# The ammonia–hydrogen window for the growth of germanium nitride

## Problem

Germanium is heated in a gas that contains ammonia and hydrogen. It can form the nitride by the reaction

$$3\,\mathrm{Ge(s)}+4\,\mathrm{NH_3(g)}=\mathrm{Ge_3N_4(s)}+6\,\mathrm{H_2(g)},\tag{1}$$

whose equilibrium constant is $K$.

**(a)** Derive the condition on the partial pressures under which the nitride is favoured over germanium.

**(b)** Apply it to a closed ampoule filled with ammonia, of which a fraction $\alpha$ has dissociated into nitrogen and hydrogen. Find the window in $\alpha$ and in the filling pressure, and the amount of nitride formed.

**(c)** Relate the condition to the stability of the nitride against loss of molecular nitrogen.

**(d)** Evaluate the results for a model ampoule at 600 °C with half of its ammonia dissociated.

## Premises and conventions

**P1. Vessel.** The ampoule is closed and rigid, and is held at a uniform temperature $T$. The gas volume $V$ is constant: the change in the volume of the solids is set to zero.

**P2. Gas.** The gas is an ideal mixture of NH₃, H₂ and N₂. A capital $P_i$ denotes a partial pressure, and $p_i=P_i/P^\circ$ is the same pressure in units of the standard pressure $P^\circ$ = 100 kPa. With $n_i$ the amount of gas $i$ and $R$ the gas constant,

$$p_i=\frac{n_iRT}{VP^\circ},\qquad \mu_i=\mu_i^\circ(T)+RT\ln p_i.\tag{2}$$

**P3. Solids.** Ge and Ge₃N₄ are pure, stoichiometric bulk phases, and no other solid is admitted. Their chemical potentials are taken to be independent of pressure and to contain no surface, interface or strain energy. Each therefore has unit activity, $\mu=\mu^\circ(T)$.

**P4. Open and closed reaction paths.** Reaction (1) can run in either direction as long as its reactants are present. The dissociation

$$\mathrm{NH_3}=\tfrac12\,\mathrm{N_2}+\tfrac32\,\mathrm{H_2}\tag{3}$$

has advanced to a given fraction $\alpha$ of the initial ammonia, with $0<\alpha<1$, and is then frozen. The solids neither take up nor release N₂.

**P5. Signs.** Reaction quantities are products minus reactants, per mole of the reaction as written. The extent $\xi$ of reaction (1) is the amount of Ge₃N₄ formed. "Favoured" means that the second law allows $\xi$ to increase; the premises contain no rate law.

## (a) The growth condition

### Step 1. The direction of reaction

By the second law, a closed system at fixed temperature and volume changes spontaneously so that its Helmholtz energy $F$ decreases. By P1 this is the case here, and the fundamental relation for $F$ reduces to

$$dF=\sum_i\mu_i\,dn_i.$$

By P4 the amounts change through reaction (1) alone, so its stoichiometry gives

$$dn_{\mathrm{Ge}}=-3\,d\xi,\quad dn_{\mathrm{NH_3}}=-4\,d\xi,\quad dn_{\mathrm{Ge_3N_4}}=d\xi,\quad dn_{\mathrm{H_2}}=6\,d\xi.$$

Substitution yields

$$\left(\frac{\partial F}{\partial\xi}\right)_{T,V}=\mu_{\mathrm{Ge_3N_4}}+6\mu_{\mathrm{H_2}}-3\mu_{\mathrm{Ge}}-4\mu_{\mathrm{NH_3}}\equiv\Delta G.\tag{4}$$

This combination of chemical potentials is the reaction Gibbs energy. It also equals $(\partial G/\partial\xi)_{T,P}$, because $dG=\sum_i\mu_i\,dn_i$ at fixed temperature and pressure. Under either constraint, a step $d\xi>0$ is spontaneous when $\Delta G<0$.

### Step 2. The dependence on the pressures

Insert (2) for the two gases and $\mu=\mu^\circ$ for the two solids into (4), and collect the standard terms in

$$\Delta G^\circ=\mu^\circ_{\mathrm{Ge_3N_4}}+6\mu^\circ_{\mathrm{H_2}}-3\mu^\circ_{\mathrm{Ge}}-4\mu^\circ_{\mathrm{NH_3}}.$$

The logarithms that remain are $6RT\ln p_{\mathrm{H_2}}-4RT\ln p_{\mathrm{NH_3}}$, so

$$\Delta G=\Delta G^\circ+RT\ln\frac{p_{\mathrm{H_2}}^6}{p_{\mathrm{NH_3}}^4}.\tag{5}$$

The equilibrium constant is defined by

$$K=\exp\left(-\frac{\Delta G^\circ}{RT}\right).\tag{6}$$

It is a pure number that depends on temperature. By (5), it is the value of $p_{\mathrm{H_2}}^6/p_{\mathrm{NH_3}}^4$ at which $\Delta G=0$.

### Step 3. Reduction to one variable

Define the nitriding potential $r$ and its threshold $r_c$ by

$$r=\frac{p_{\mathrm{NH_3}}}{p_{\mathrm{H_2}}^{3/2}},\qquad r_c=K^{-1/4}.$$

The pressure quotient in (5) is then $r^{-4}$, and (6) gives $\Delta G^\circ=-RT\ln K=4RT\ln r_c$. Equation (5) becomes

$$\Delta G=4RT\ln r_c-4RT\ln r=-4RT\ln\frac{r}{r_c}.\tag{7}$$

Since $RT$ is positive and the logarithm is an increasing function, $\Delta G<0$ is equivalent to $r>r_c$. Under P1 to P5, the nitride is therefore favoured over germanium when

$$\boxed{\;\frac{p_{\mathrm{NH_3}}}{p_{\mathrm{H_2}}^{3/2}}>K^{-1/4}\;}\tag{8}$$

At $r=r_c$ the two solids coexist in equilibrium with respect to reaction (1). At $r<r_c$ the reaction is driven backwards, and hydrogen reduces any nitride present to germanium and ammonia.

### Step 4. The shape of the window

Taking the logarithm of (8) gives

$$\ln p_{\mathrm{NH_3}}>\tfrac32\ln p_{\mathrm{H_2}}-\tfrac14\ln K.$$

In the plane of $\ln p_{\mathrm{NH_3}}$ against $\ln p_{\mathrm{H_2}}$, the window is the region above a straight line of slope $3/2$. Multiplying both pressures by a factor $s$ multiplies $r$ by $s/s^{3/2}=s^{-1/2}$. Compression at fixed composition thus lowers $r$ and moves the gas towards the germanium side of the line.

The window does not depend on the choice of standard pressure. If $P^\circ$ is replaced by $\lambda P^\circ$, each $p_i$ is divided by $\lambda$, so $r$ is multiplied by $\lambda^{1/2}$. By (2), each standard potential of a gas rises by $RT\ln\lambda$, so $\Delta G^\circ$ rises by $(6-4)RT\ln\lambda$. Then $K$ is multiplied by $\lambda^{-2}$ and $r_c$ by $\lambda^{1/2}$, and both sides of (8) change by the same factor.

## (b) The closed ampoule

### Step 5. The material balance

The ampoule initially holds an amount $n_0$ of ammonia and an amount $n_{\mathrm{Ge}}^0$ of germanium, with no nitride. Define the filling pressure as the pressure that the undissociated ammonia would exert at the reaction temperature:

$$P_0=\frac{n_0RT}{V},\qquad p_0=\frac{P_0}{P^\circ}.$$

Reaction (3) removes $\alpha n_0$ of ammonia and produces $\tfrac32\alpha n_0$ of hydrogen and $\tfrac12\alpha n_0$ of nitrogen. Adding the changes due to reaction (1) gives

$$n_{\mathrm{NH_3}}=(1-\alpha)n_0-4\xi,\qquad n_{\mathrm{H_2}}=\tfrac32\alpha n_0+6\xi,\qquad n_{\mathrm{N_2}}=\tfrac12\alpha n_0.$$

Both reactions release $3/2$ molecules of hydrogen for each molecule of ammonia consumed. The first two amounts therefore depend on $\alpha$ and $\xi$ through the total fraction of ammonia consumed,

$$\beta=\alpha+\frac{4\xi}{n_0}.\tag{9}$$

With (2), the partial pressures are

$$p_{\mathrm{NH_3}}=(1-\beta)\,p_0,\qquad p_{\mathrm{H_2}}=\tfrac32\beta\,p_0,\qquad p_{\mathrm{N_2}}=\tfrac12\alpha\,p_0.\tag{10}$$

Before any nitride forms, $\beta=\alpha$, and the three pressures add up to the total pressure $P=(1+\alpha)P_0$.

### Step 6. The window in the degree of dissociation

Inserting (10) into the definition of $r$ gives

$$r(\beta)=\frac{1-\beta}{\left(\tfrac32\beta\right)^{3/2}\sqrt{p_0}}.\tag{11}$$

Its logarithmic derivative is

$$\frac{d\ln r}{d\beta}=-\frac{1}{1-\beta}-\frac{3}{2\beta},$$

which is negative for $0<\beta<1$. Moreover, $r\to\infty$ as $\beta\to0$, and $r\to0$ as $\beta\to1$. A continuous, strictly decreasing function with these limits takes each positive value once. There is thus a single fraction $\beta_c$ between 0 and 1 at which $r=r_c$. Squaring this equality and clearing the denominator gives the cubic equation

$$(1-\beta_c)^2=\frac{27}{8}\,\frac{p_0}{\sqrt K}\,\beta_c^3.\tag{12}$$

Growth can start when $r(\alpha)>r_c$. Because $r$ decreases with its argument, the window is

$$0<\alpha<\beta_c.$$

### Step 7. The window in the filling pressure

For a given $\alpha$, square the inequality $r(\alpha)>K^{-1/4}$, whose two sides are positive, and solve for $p_0$:

$$p_0<\frac{8}{27}\,\frac{(1-\alpha)^2}{\alpha^3}\,\sqrt K.\tag{13}$$

The condition is an upper limit on the filling pressure, as the scaling in Step 4 requires. For $\alpha=\tfrac12$, equations (11) and (13) and the relation $P=\tfrac32P_0$ give

$$r=\frac{4}{3\sqrt{3p_0}},\qquad p_0<\frac{16}{27}\sqrt K,\qquad \frac{P}{P^\circ}<\frac89\sqrt K.\tag{14}$$

### Step 8. The amount of nitride formed

Growth consumes ammonia and releases hydrogen, so it raises $\beta$ and lowers $r$. Differentiating (5) with respect to $\xi$, with the amounts of Step 5, gives

$$\left(\frac{\partial^2F}{\partial\xi^2}\right)_{T,V}=RT\left(\frac{16}{n_{\mathrm{NH_3}}}+\frac{36}{n_{\mathrm{H_2}}}\right)>0.$$

The Helmholtz energy is therefore strictly convex in $\xi$, and its stationary point at $\beta=\beta_c$ is its minimum. For $\alpha<\beta_c$, equation (9) gives the equilibrium amount of nitride as

$$\xi_{\mathrm{eq}}=\frac{n_0}{4}\,(\beta_c-\alpha),\tag{15}$$

provided that $n_{\mathrm{Ge}}^0\ge3\xi_{\mathrm{eq}}$. With less germanium, $F$ is still falling when the germanium is used up, and growth ends at $\xi=n_{\mathrm{Ge}}^0/3$. For $\alpha\ge\beta_c$, $F$ increases with $\xi$ over the whole accessible range $\xi\ge0$, and no nitride forms.

## (c) Stability against loss of nitrogen

### Step 9. Splitting the reaction

Consider the formation of the nitride from the elements,

$$3\,\mathrm{Ge}+2\,\mathrm{N_2}=\mathrm{Ge_3N_4}.\tag{16}$$

Let the subscript f refer to reaction (16) and the subscript d to the dissociation (3), with constants $K_f$ and $K_d$ defined as in (6). The argument of Step 2, applied to each, gives

$$\Delta G_f=-RT\ln\left(K_f\,p_{\mathrm{N_2}}^2\right),\qquad \Delta G_d=RT\ln\frac{p_{\mathrm{N_2}}^{1/2}}{K_d\,r}.\tag{17}$$

Adding four times (3) to (16) cancels the nitrogen and reproduces (1). Reaction Gibbs energies are linear in the chemical potentials, so

$$\Delta G=\Delta G_f+4\,\Delta G_d,\qquad K=K_fK_d^4.\tag{18}$$

If the dissociation is frozen short of its equilibrium, then $\Delta G_d<0$ and hence $\Delta G<\Delta G_f$. It is then possible to have $\Delta G<0$ together with $\Delta G_f>0$. In that case the nitride is favoured in the ammonia–hydrogen mixture but is metastable against decomposition into Ge and N₂, the path that P4 closes.

If instead the dissociation is at equilibrium, then $\Delta G_d=0$ and $r=p_{\mathrm{N_2}}^{1/2}/K_d$. Condition (8) becomes

$$p_{\mathrm{N_2}}>\frac{K_d^2}{\sqrt K}=K_f^{-1/2},$$

which by (17) is the condition for forming the nitride from nitrogen gas.

## (d) Numerical illustration

The ampoule is at 600 °C, that is $T$ = 873.15 K, with $\alpha=\tfrac12$. Its gas volume is 100 cm³, its filling pressure at this temperature is 10 kPa, and it holds 0.001 mol of germanium.

Two model parameters are assumed at this temperature: $\Delta G^\circ$ = 10 kJ/mol for reaction (1) and $\Delta G_d^\circ$ = −50 kJ/mol for reaction (3). The results that depend on them belong to this model and are not data for real germanium nitride.

**Threshold.** With $RT$ = 7.26 kJ/mol, equation (6) gives $K$ = 0.252. The threshold is $r_c=K^{-1/4}$ = 1.41.

**Initial state.** Equation (10) with $\beta=\tfrac12$ gives $p_{\mathrm{NH_3}}$ = 0.0500, $p_{\mathrm{H_2}}$ = 0.0750 and $p_{\mathrm{N_2}}$ = 0.0250. The nitriding potential is $r$ = 2.43, which exceeds $r_c$. By (7), $\Delta G$ = −15.8 kJ/mol. The nitride is favoured, although $K<1$.

**Extent of the window.** By (14), the half-dissociated gas favours the nitride for filling pressures below 29.8 kPa, that is, for total pressures below 44.6 kPa. At the given filling pressure, the root of (12) is $\beta_c$ = 0.610, and the nitride is favoured for any degree of dissociation below this value.

Compared with the threshold $r_c$ = 1.41 at 600 °C, the nitriding potential $r(\beta)$ of (11) is high enough for growth only to the left of a single crossing, which moves to smaller $\beta$ as the filling pressure rises. At $P_0$ = 10 kPa the gas starts above the threshold at $\beta=\alpha=\tfrac12$, and growth can carry it down the curve to $\beta_c$ = 0.610. At 29.8 kPa the half-dissociated gas lies on the threshold, and at 100 kPa it lies below, so no nitride forms.

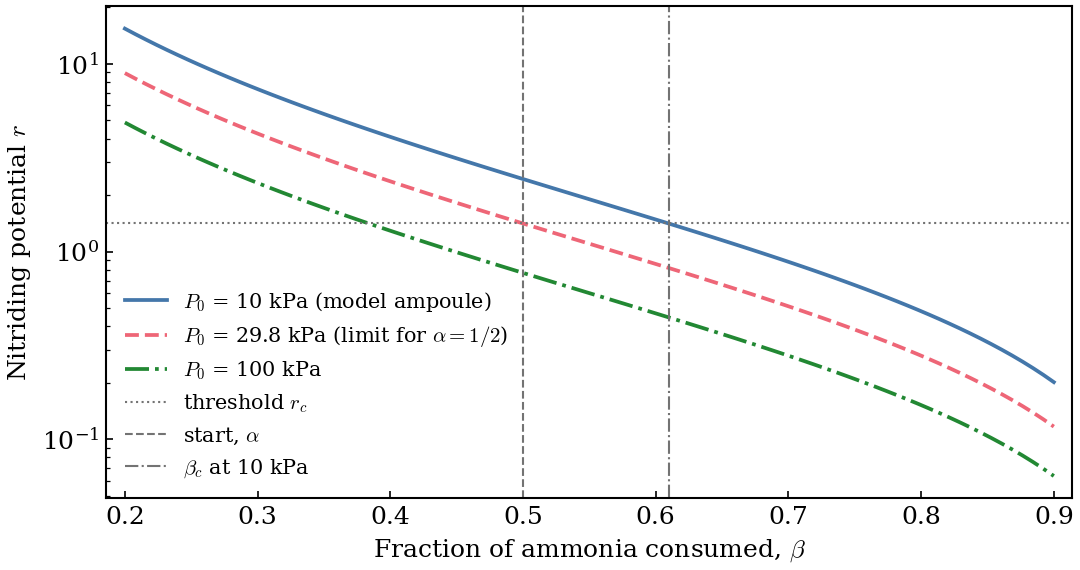

**Yield.** The filling is $n_0$ = 1.38 × 10⁻⁴ mol of ammonia, and (15) gives $\xi_{\mathrm{eq}}$ = 3.78 × 10⁻⁶ mol of Ge₃N₄. This consumes 1.13 × 10⁻⁵ mol of germanium, less than the amount present, so both solids remain. The gas changes as follows.

| Quantity | Before growth | At equilibrium of reaction (1) |
|---|---|---|
| Fraction of NH₃ consumed, $\beta$ | 0.500 | 0.610 |
| NH₃ pressure (kPa) | 5 | 3.90 |
| H₂ pressure (kPa) | 7.50 | 9.15 |
| N₂ pressure (kPa) | 2.50 | 2.50 |
| Nitriding potential $r$ | 2.43 | 1.41 |

**Metastability.** In the initial state, (17) with $K_f=K/K_d^4$ gives $\Delta G_d$ = -69.85 kJ/mol and $\Delta G_f$ = 263.56 kJ/mol. Their combination in (18) is $\Delta G_f+4\Delta G_d$ = −15.8 kJ/mol, the value found from (7). The nitrogen pressure does not change during growth, so $\Delta G_f$ stays positive. The nitride of this model is thus metastable against decomposition into Ge and N₂, and its growth by reaction (1) is favoured until $r$ has fallen from 2.43 to 1.41.